\section*{Edge damping of a wide plate at high squeeze number: margin comments}

\paragraph{1. Signs and premises.}
A rigid plate of area $A$ and perimeter $P$ moves normal to a fixed wall. The gap is $g+\mathrm{Re}(\zeta e^{i\omega t})$ with real $\zeta\ll g$, and the overpressure in the gap is $\mathrm{Re}(p\,e^{i\omega t})$. Let $x$ be the distance inward from the edge, and let $z$ run from the wall at $z=0$ to the plate at $z=g$. The other face of the plate is held at the ambient pressure $p_a$. A force $F$ that opens the gap counts as positive, and
\begin{equation}
F=\int p\,dA=-(K+i\omega c)\,\zeta
\end{equation}
defines the gas stiffness $K$ and the damping coefficient $c$. A positive $c$ takes energy from the plate.

The gas is ideal and isothermal, with viscosity $\mu$ and density $\rho$ at rest. Its density change is therefore $\rho p/p_a$. The edge is smooth, with a radius of curvature much larger than the decay length of the edge disturbance, and $p=0$ holds on the edge plane $x=0$. These premises stay in force in every comment below, so that the wrong attempt and its correction differ in the treatment of the gap alone.

\paragraph{2. Where the gap cancels.}
Let $\bar u$ be the inward velocity averaged over the gap. Conservation of mass gives
\begin{equation}
i\omega\left(\frac{p}{p_a}+\frac{\zeta}{g}\right)+\frac{d\bar u}{dx}=0 .
\end{equation}
If the gap is thin and viscous drag outweighs inertia, the flow is a Poiseuille flow, $\bar u=-(g^2/12\mu)\,dp/dx$. Substitution gives
\begin{equation}
\frac{d^2p}{dx^2}=\frac{2i}{\ell^2}\left(p+\frac{p_a\zeta}{g}\right),\qquad
\ell=g\sqrt{\frac{p_a}{6\mu\omega}} .
\end{equation}
The solution that vanishes at the edge and stays bounded inward is
\begin{equation}
p=-\frac{p_a\zeta}{g}\left(1-e^{-kx}\right),\qquad k=\frac{1+i}{\ell}.
\end{equation}
Far from the edge the gas is trapped and acts as a spring. Integration over a plate much wider than $\ell$ gives
\begin{equation}
K+i\omega c=\frac{p_a}{g}\left(A-\frac{P}{k}\right),\qquad \frac1k=\frac{\ell(1-i)}{2}.
\end{equation}
The imaginary part is the damping:
\begin{equation}
c_0=\frac{P\,p_a\,\ell}{2g\omega}=\frac{P\,p_a^{3/2}}{\sqrt{24\,\mu\,\omega^3}} .
\end{equation}
The pressure amplitude in the layer scales as $1/g$ and the width of the layer as $g$. Their product is free of the gap, and the area has gone into $K$.

\paragraph{3. Why the layer must be long.}
The averaged equations use one pressure for each cross-section. Let $\Lambda=1/|k|$ be the length over which the pressure varies along the gap. Conservation of mass makes the transverse velocity of order $\bar u g/\Lambda$. In a viscous film the pressure difference across the gap is then of order $\mu\bar u/\Lambda$, while the pressure drop along the length $\Lambda$ is of order $\mu\bar u\Lambda/g^2$. Their ratio is of order $(g/\Lambda)^2$. The premise of a thin gap is therefore $g\ll\Lambda$, where $\Lambda$ has to belong to the flow that is present. For the layer of comment 2, $\Lambda=\ell/\sqrt2$.

\paragraph{4. A wrong attempt.}
\emph{The argument in this comment is wrong, and so is its answer.}

A nickel disc of assumed radius 30 mm moves as a rigid piston at 100 kHz in sulfur hexafluoride at 20 kPa and 300 K. The gap is 0.1 mm. The molecular mass is 146.05 amu, and the viscosity is an assumed 0.015 mPa\,s. Nickel enters as a rigid, impermeable surface.

The attempt first compares the layer with the gap:
\begin{equation}
\frac{\ell}{g}=\sqrt{\frac{p_a}{6\mu\omega}} .
\end{equation}
This ratio is 18.8. ``The ratio contains no gap. The layer is therefore much longer than the gap at every gap, and the edge formula may be used here.''

It then compares the layer with the disc. The layer length is 1.88 mm, and the squeeze number $12\mu\omega R^2/(p_ag^2)$ for disc radius $R$ is 509. ``The squeeze number is large, so the edge result applies.'' With $P=2\pi R$ the attempt obtains
\begin{equation}
c_0=\frac{2\pi R\,p_a^{3/2}}{\sqrt{24\mu\omega^3}} ,
\end{equation}
which is 0.0564 kg/s. This is the wrong answer.

\paragraph{5. The symptom.}
The disturbance in the attempt varies as $e^{i\omega t-(1+i)x/\ell}$. Its crests move inward at the phase speed $\omega\ell$, which is 1180 m/s. The isothermal speed of sound in the same gas is
\begin{equation}
a=\sqrt{\frac{p_a}{\rho}}=\sqrt{\frac{k_BT}{m}} ,
\end{equation}
with $m$ the molecular mass, and equals 131 m/s. The crests of the attempt outrun sound.

Drag cannot produce this. Keep the inertia of the gas beside a real drag coefficient $D\ge0$:
\begin{equation}
i\omega\rho\,\bar u=-\frac{dp}{dx}-D\bar u .
\end{equation}
Together with conservation of mass this gives
\begin{equation}
k^2=\kappa^2(-1+ir),\qquad \kappa=\frac{\omega}{a},\qquad r=\frac{D}{\rho\omega}.
\end{equation}
Write $k=\alpha+i\beta$ with $\alpha,\beta\ge0$. The real part reads $\beta^2-\alpha^2=\kappa^2$, so $\beta\ge\kappa$ and the phase speed $\omega/\beta$ is at most $a$. The attempt uses $D=12\mu/g^2$, which is such a drag. Its excess speed therefore comes from the inertia it has dropped.

\paragraph{6. The faulty line.}
The faulty line is: ``The ratio contains no gap. The layer is therefore much longer than the gap at every gap.'' The algebra of the ratio is right, but $\ell$ was derived for a film without inertia. With the drag of the attempt,
\begin{equation}
r=\frac{12\mu}{\rho\omega g^2} ,
\end{equation}
and $r$ is 0.0245 here. Inertia outweighs drag, so $\ell$ does not describe this flow.

The equation of comment 5 also bounds the length that has to be compared with the gap:
\begin{equation}
\Lambda=\frac{1}{|k|}=\frac{1}{\kappa(1+r^2)^{1/4}}\le\frac{a}{\omega} .
\end{equation}
The bound is free of the gap, so $\Lambda/g\le a/(\omega g)$ falls as the gap is widened. In the present gap this upper bound is 2.08, whereas the attempt relied on a layer of 18.8 gaps. The edge layer, in the sense of comment 3, is no longer much longer than the gap.

The length $\Lambda$ has to be kept apart from the decay length $1/\alpha$. The two are comparable in the viscous layer, where $\alpha=\beta$. When $r$ is small the disturbance is a weakly damped wave: it changes over $\Lambda$ and dies out over the longer distance $1/\alpha$. The premise of a thin gap concerns $\Lambda$.

\paragraph{7. The mended derivation.}
Let the pressure depend on both $x$ and $z$. The viscous layer at an oscillating wall has the thickness
\begin{equation}
d=\sqrt{\frac{2\mu}{\rho\omega}} ,
\end{equation}
and $d/g$ is 0.0639. Take the limit $d/g\to0$ for the field. A vanishing drag is kept to select the wave that travels inward from the edge, and the plate is wide enough for this wave to die before it meets another edge. The linear equations of motion become
\begin{equation}
\frac{\partial^2p}{\partial x^2}+\frac{\partial^2p}{\partial z^2}+\kappa^2p=0,
\end{equation}
with
\begin{equation}
\left.\frac{\partial p}{\partial z}\right|_{z=0}=0,\qquad
\left.\frac{\partial p}{\partial z}\right|_{z=g}=\rho\omega^2\zeta,\qquad
p(0,z)=0 .
\end{equation}
The second condition is Newton's law for gas that follows the plate with acceleration $-\omega^2\zeta$.

Far from the edge the solution depends on $z$ alone:
\begin{equation}
p_\infty(z)=-\rho\omega^2\zeta\,\frac{\cos\kappa z}{\kappa\sin\kappa g}.
\end{equation}
The edge adds modes that leave the gradient at both walls unchanged:
\begin{equation}
p=p_\infty(z)+\sum_{n=0}^{\infty}a_n\cos\frac{n\pi z}{g}\,e^{-k_nx},\qquad
k_n^2=\left(\frac{n\pi}{g}\right)^2-\kappa^2 .
\end{equation}
Here $\kappa g$ is 0.481, less than $\pi$. Thus $k_0=i\kappa$ for the inward wave, and $k_n$ is real and positive for $n\ge1$.

The condition $p(0,z)=0$ fixes the coefficients by cosine expansion of $-p_\infty$. Since $\rho\omega^2=p_a\kappa^2$,
\begin{equation}
a_0=-\frac1g\int_0^g p_\infty\,dz=\frac{p_a\zeta}{g},\qquad
a_n=-\frac{2\rho\omega^2\zeta(-1)^n}{g\,k_n^2}\quad(n\ge1).
\end{equation}
On the plate the cosine equals $(-1)^n$. Integration over $x$ and along the perimeter gives
\begin{equation}
F=A\,p_\infty(g)+P\left[\frac{a_0}{i\kappa}-\sum_{n=1}^{\infty}\frac{2\rho\omega^2\zeta}{g\,k_n^3}\right].
\end{equation}
The area term and the sum are real and belong to $K$. The wave term alone is imaginary, $a_0/(i\kappa)=-ip_a\zeta/(g\kappa)$. Comparison with the definition of $c$ yields
\begin{equation}
c=\frac{P\,p_a}{g\,\omega\,\kappa}=\frac{P\,p_a\,a}{g\,\omega^2}.
\end{equation}
This holds for $\kappa g<\pi$ without a thin gap. The variation of pressure across the gap changes the stiffness and leaves this damping unchanged. The damping now depends on the gap, as $1/g$.

\paragraph{8. Where the energy goes.}
The inward wave has the velocity amplitude $u_0=a_0/(\rho a)$ at the edge. Give the gas a small real drag $D$. To first order in $r$, comment 5 gives $\alpha=D/(2\rho a)$. The power dissipated by drag is
\begin{equation}
P g\int_0^\infty\frac{D|u_0|^2}{2}\,e^{-2\alpha x}\,dx
=\frac{P g\,\rho a|u_0|^2}{2}
=\frac{P\,p_a\,a\,\zeta^2}{2g}.
\end{equation}
The drag has cancelled, so the limit $D\to0$ on a plate wide enough to absorb the wave leaves a finite loss. No work passes through the edge plane, where $p=0$. The plate supplies the power $c\omega^2\zeta^2/2$, and equating the two returns the damping of comment 7.

\paragraph{9. How wide the disc must be.}
The two wall layers supply the drag that absorbs the wave. Next to a wall, at distance $y$, a core velocity $u$ falls off as
\begin{equation}
u\left(1-e^{-(1+i)y/d}\right),
\end{equation}
so the wall stress is $\mu u(1+i)/d$. Two walls act on a gas column of height $g$. To first order in $d/g$ this gives $D=2\mu(1+i)/(gd)$ in the averaged balance, and hence
\begin{equation}
k^2=-\kappa^2\left[1+(1-i)\frac dg\right].
\end{equation}
The complex drag adds some inertia as well as loss. The decay length $1/\mathrm{Re}\,k$ is 6.72 mm, less than the disc radius of 30 mm.

The curvature of the disc can be kept in the averaged balance. With $s$ the distance from the centre, $p+p_a\zeta/g$ is proportional to the modified Bessel function $I_0(ks)$. Integration over the disc replaces the straight-edge length $1/k$ by
\begin{equation}
\frac1k\,\frac{I_1(kR)}{I_0(kR)} .
\end{equation}
The Bessel ratio differs from 1 by 0.00356 in modulus. This difference includes the wave that has crossed the disc, so the disc is wide in the sense of comment 7.

\paragraph{10. The size of the error.}
For the disc of comment 4 the mended result is 0.0125 kg/s, against the attempted 0.0564 kg/s. The ratio of the two formulas is
\begin{equation}
\frac{c_0}{c}=\frac{g}{2\sqrt3\,d} ,
\end{equation}
which is 4.52. The attempt overstates the damping by this factor. If the wall drag and the curvature of comment 9 are kept, the damping is 0.0121 kg/s and the factor becomes 4.67. All these values belong to the isothermal model with its assumed viscosity.

\paragraph{11. Where the gap-free result returns.}
Take the averaged balance of comment 5 with the Poiseuille drag $D=12\mu/g^2$. Its damping is $c=(Pp_a/g\omega)\,\beta/|k|^2$. Division by $c_0$ gives
\begin{equation}
\frac{c}{c_0}=\frac{\sqrt{r(1+S)}}{S},\qquad S=\sqrt{1+r^2}.
\end{equation}
This tends to 1 for $r\to\infty$. For $r\to0$ it tends to $\sqrt{2r}=2\sqrt3\,d/g$, the ratio found in comment 10.

As the gap widens, the damping in this balance leaves the gap-free value $c_0$, rises slightly above it and then falls towards the $1/g$ line of comment 7. The curves give the damping coefficient against the gap for the gas and disc of comment 4, with the radius of 30 mm, the frequency of 100 kHz, the pressure of 20 kPa, the temperature of 300 K and the viscosity of 0.015 mPa\,s held fixed. At the marked gap of 0.1 mm the balance lies close to the result of comment 7 and well below $c_0$.

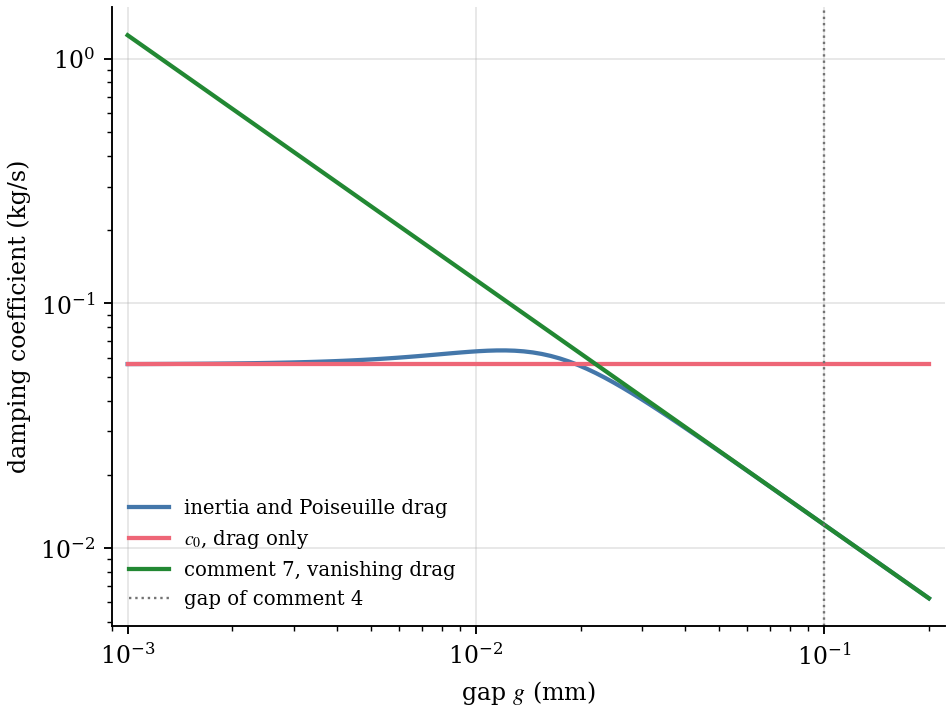

Let the gap of the same disc be 2000 nm instead. Then $r$ is 61.2, the length $\Lambda$ is 13.3 gaps, and $c/c_0$ in this balance is 1.008. The test to make before using $c_0$ therefore has two parts:
\begin{equation}
\frac{12\mu}{\rho\omega g^2}\gg1\qquad\text{and}\qquad g\ll\Lambda .
\end{equation}
The first part secures the viscous layer whose length is $\ell$. With it secured, the second part becomes $p_a\gg12\mu\omega$, because $\Lambda=\ell/\sqrt2$. The attempt checked the second part with a length that the first part had not secured.